# Double die-to-die comparison when the noise is not Gaussian

## The Gaussian result

A photomask carries several copies of one die. Take the same pixel in a test die and in two neighbours, all free of defects. The readings $n_0$, $n_1$, $n_2$ are taken to be independent and identically distributed, with mean $\mu$ and standard deviation $\sigma$. The normalised differences

$$X=\frac{n_0-n_1}{\sqrt2\,\sigma},\qquad Y=\frac{n_0-n_2}{\sqrt2\,\sigma}$$

have zero mean and unit variance. For a threshold $T>0$, a *bright* false alarm is the event that both exceed $T$, with probability $P_+$. A *dark* false alarm is the event that both lie below $-T$, with probability $P_-$.

> **Predict.** The three readings are independent. Are the two differences?

They share $n_0$, so their correlation is $\sigma^2/(2\sigma^2)=1/2$. If the readings are Gaussian, the joint density is

$$g(x,y)=\frac{1}{\pi\sqrt3}\exp\left[-\frac23\left(x^2-xy+y^2\right)\right].\tag{1}$$

Let $\varphi$ be the standard normal density and $Q$ its upper tail probability, with $Q(t)\sim\varphi(t)/t$ at large $t$. A single comparison exceeds $T$ with probability $Q(T)$, which decays as $e^{-T^2/2}$ up to an algebraic prefactor.

Given $X=t$, equation (1) makes $Y$ normal with mean $t/2$ and variance $3/4$, so $Y$ exceeds $t$ with probability $Q(t/\sqrt3)$. Either difference can be the smaller one, which gives a factor 2. Both $P_+$ and $P_-$ therefore equal

$$P_G=2\int_T^\infty\varphi(t)\,Q\!\left(\frac{t}{\sqrt3}\right)dt\;\sim\;\frac{3\sqrt3}{4\pi T^2}\,e^{-2T^2/3}.\tag{2}$$

The large-$T$ form follows because the integrand, with its factor 2, approaches $\sqrt3\,e^{-2t^2/3}/(\pi t)$.

## Where the Gaussian assumption enters

The correlation $1/2$ came from independence and equal variances. The Gaussian assumption entered at equation (1), where the variances and the correlation were allowed to fix the whole density.

To drop it, describe one reading by its cumulant generating function

$$K(s)=\ln\left\langle e^{s(n-\mu)/\sigma}\right\rangle=\frac{s^2}{2}+\frac{\gamma s^3}{6}+\dots,$$

where the angle brackets denote the mean and $\gamma$ is the skewness. For a Gaussian the series stops after its first term.

Now let each reading be a Poisson count of photons with mean $N$. Then $\mu=N$, $\sigma=\sqrt N$ and

$$K(s)=N\left(e^{s/\sqrt N}-1-\frac{s}{\sqrt N}\right).$$

Expanding gives $\gamma=N^{-1/2}$, and the later terms are of order $\gamma^2$ or higher.

> **Predict.** All three readings have the same skewness. Does subtraction remove it?

Independence lets the three generating functions add:

$$\ln\left\langle e^{aX+bY}\right\rangle=K\!\left(\frac{a+b}{\sqrt2}\right)+K\!\left(-\frac{a}{\sqrt2}\right)+K\!\left(-\frac{b}{\sqrt2}\right).$$

Since $(a+b)^3-a^3-b^3=3ab(a+b)$,

$$\ln\left\langle e^{aX+bY}\right\rangle=\frac{a^2+ab+b^2}{2}+\frac{\gamma}{4\sqrt2}\,ab(a+b)+O(\gamma^2).\tag{3}$$

Setting $b=0$ selects a single comparison and removes the cubic term. Each difference alone thus has no correction of first order in $\gamma$. The pair has one, carried by the mixed terms $a^2b$ and $ab^2$.

## The first correction

Exponentiating equation (3) multiplies the Gaussian moment generating function by $1+\gamma\,ab(a+b)/(4\sqrt2)$, to first order. Integration by parts shows that a factor $a$ corresponds to applying $-\partial_x$ to the density, and a factor $b$ to applying $-\partial_y$. The density therefore gains the term

$$g_1=-\frac{\gamma}{4\sqrt2}\,\partial_x\partial_y\,(\partial_x+\partial_y)\,g.$$

Counts are integers, so we take the threshold in counts, $d=T\sqrt{2N}$, to lie midway between two integers. Under this condition, the Edgeworth expansion for lattice variables states that the integral of $g+g_1$ over the alarm region gives the probability with an error $O(1/N)$ at fixed $T$.

> **Predict.** What remains when a mixed derivative $\partial_x\partial_y$ is integrated over the quadrant $x>T$, $y>T$?

For a function that decays at infinity, its value at the corner remains. From equation (1), $(\partial_x+\partial_y)g=-\tfrac23(x+y)\,g$, so the change in $P_+$ is

$$\Delta P=\frac{\gamma}{4\sqrt2}\,\frac{4T}{3}\,g(T,T)=\frac{\gamma\,T}{3\sqrt6\,\pi}\,e^{-2T^2/3}.\tag{4}$$

Reversing the sign of every fluctuation exchanges bright and dark alarms and reverses $\gamma$. Hence $P_-$ changes by $-\Delta P$, and

$$\ln P_\pm=\ln P_G\pm\gamma\,C(T)+O(\gamma^2),\qquad C(T)=\frac{T\,e^{-2T^2/3}}{3\sqrt6\,\pi P_G}.\tag{5}$$

This is an expansion in $\gamma$ at fixed $T$. Inserting the large-$T$ form of equation (2) into its coefficient gives $C\sim2\sqrt2\,T^3/27$. Keeping that leading power, the false-alarm exponent changes as

$$\frac{2T^2}{3}\;\longrightarrow\;\frac{2T^2}{3}\mp\frac{2\sqrt2}{27}\,\gamma T^3,\tag{6}$$

with the upper sign for bright alarms. Positive skewness makes bright alarms more frequent and dark alarms less frequent.

> **Predict.** In the most probable bright alarm, which die has the largest fluctuation?

Write $z_i=(n_i-\mu)/\sigma$. The Gaussian weight is greatest where $z_0^2+z_1^2+z_2^2$ is least, subject to $z_0-z_1=z_0-z_2=\sqrt2\,T$. The solution is

$$z_0=\frac{2\sqrt2}{3}T,\qquad z_1=z_2=-\frac{\sqrt2}{3}T,$$

so the test die moves twice as far as each neighbour.

The first Edgeworth term multiplies the density of one reading by $1+\gamma(z^3-3z)/6$. Its leading power adds $\gamma z^3/6$ to the logarithm. Summing over the three dies gives $2\sqrt2\,\gamma T^3/27$, which reproduces equation (6). In a single comparison the two readings move by equal and opposite amounts, and their cubes cancel.

## Size of the correction on the photomask

Take inspection at 193 nm with $T$ = 6. Assume a model detector whose noise is photon shot noise, with an assumed mean of $N$ = 700 detected photons per pixel in each die. The numbers below belong to this model.

One photon carries 6.42 eV, so the mean detected energy per pixel is 7.20 × 10⁻¹⁶ J. The skewness is $\gamma$ = 0.0378. The threshold is $d$ = 224.50 counts, a half-integer to two decimals, and an alarm needs differences of at least $m$ = 225 counts.

The Gaussian exponent $2T^2/3$ is 24. The cubic term in equation (6) is 0.855, or 3.6 % of it.

> **Predict.** Does the alarm probability change by the same percentage?

The probability responds to the absolute change in the exponent. Using the integral in equation (2) for $P_G$ gives $C$ = 25.2 and a first-order shift $\gamma C$ = 0.952 in $\ln P_\pm$. Bright alarms are multiplied by $e^{\gamma C}$ = 2.59 and dark alarms by $e^{-\gamma C}$ = 0.386.

These factors can be checked without an expansion. With Poisson probabilities $p_k=e^{-N}N^k/k!$, fix the test count at $k$. The two neighbours then pass their thresholds independently:

$$P_+=\sum_k p_k\Big(\sum_{j\le k-m}p_j\Big)^2,\qquad P_-=\sum_k p_k\Big(\sum_{j\ge k+m}p_j\Big)^2.\tag{7}$$

Omitting the square in $P_+$ gives the probability for a single comparison.

| Probability per pixel | Gaussian | First order in the logarithm | Poisson sum | Poisson sum / Gaussian |
|---|---|---|---|---|
| Single, bright | 9.87 × 10⁻¹⁰ | 9.87 × 10⁻¹⁰ | 1.02 × 10⁻⁹ | 1.04 |
| Double, bright | 3.89 × 10⁻¹³ | 1.01 × 10⁻¹² | 1.00 × 10⁻¹² | 2.57 |
| Double, dark | 3.89 × 10⁻¹³ | 1.50 × 10⁻¹³ | 1.50 × 10⁻¹³ | 0.386 |

Equation (5) reproduces both double-comparison sums: its ratio to the sum is 1.009 for bright alarms and 0.999 for dark alarms. The linear factors $1\pm\gamma C$, equal to 1.95 and 0.048, lie farther from the sums, so here the correction belongs in the logarithm.

The exponential factors $e^{\pm\gamma C}$ are compared with the linear factors $1\pm\gamma C$ in the figure, as functions of the threshold at $N$ = 700, with the two Poisson sums at $T$ = 6 marked as points. The two forms agree at low thresholds and separate as $C$ grows, and the sums lie close to the exponential curves. Just beyond this threshold the linear factor for dark alarms turns negative, which no ratio of probabilities can do.

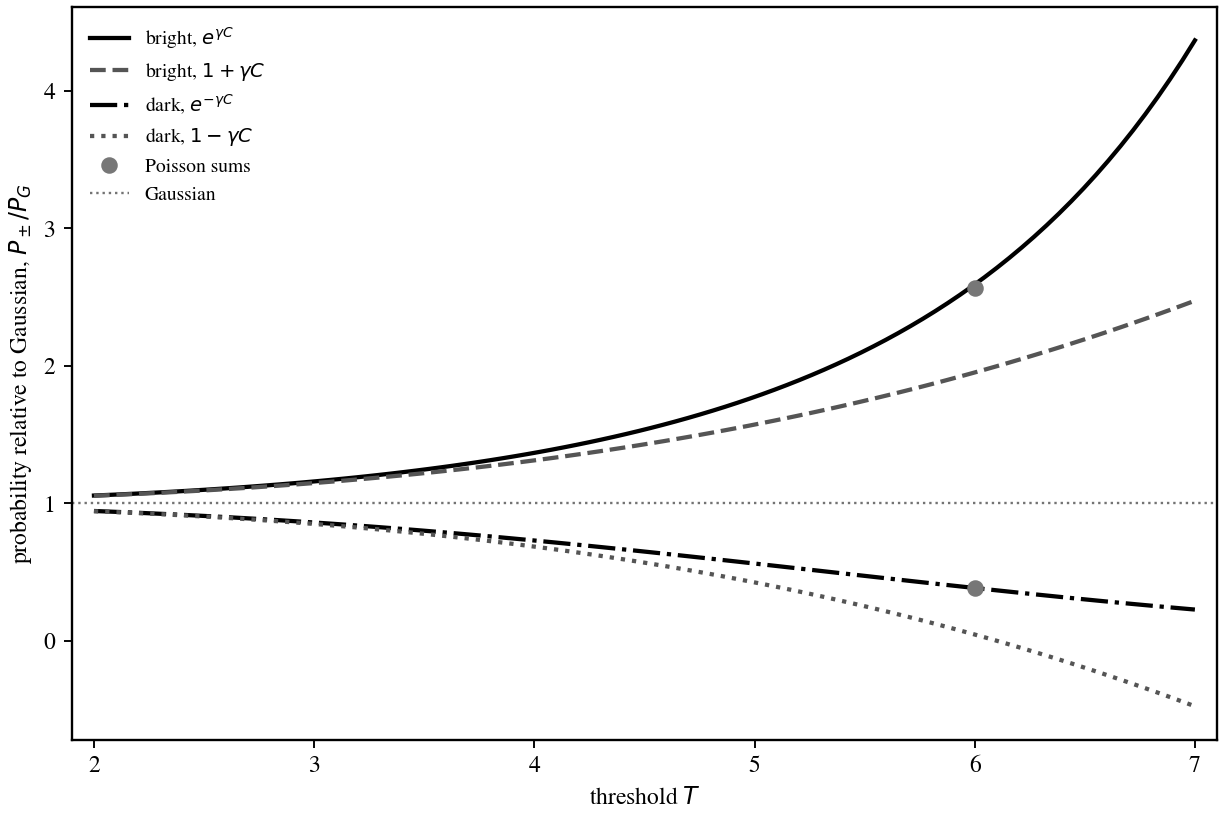

> **Predict.** If both bright and dark alarms are counted, do the two corrections cancel?

The terms linear in $\gamma$ cancel in $P_++P_-$, but the two exponential factors average to $\cosh\gamma C$ = 1.49. The Poisson sums give a total of 1.48 times the Gaussian value $2P_G$.

Since $\gamma=N^{-1/2}$, the shift halves when the photon count is multiplied by four. By equation (5), keeping the bright-alarm probability within a factor $f$ = 1.1 of the Gaussian value at this threshold requires $N\ge(C/\ln f)^2$, which is 7.0 × 10⁴ detected photons per pixel, or 7.2 × 10⁻¹⁴ J at 193 nm.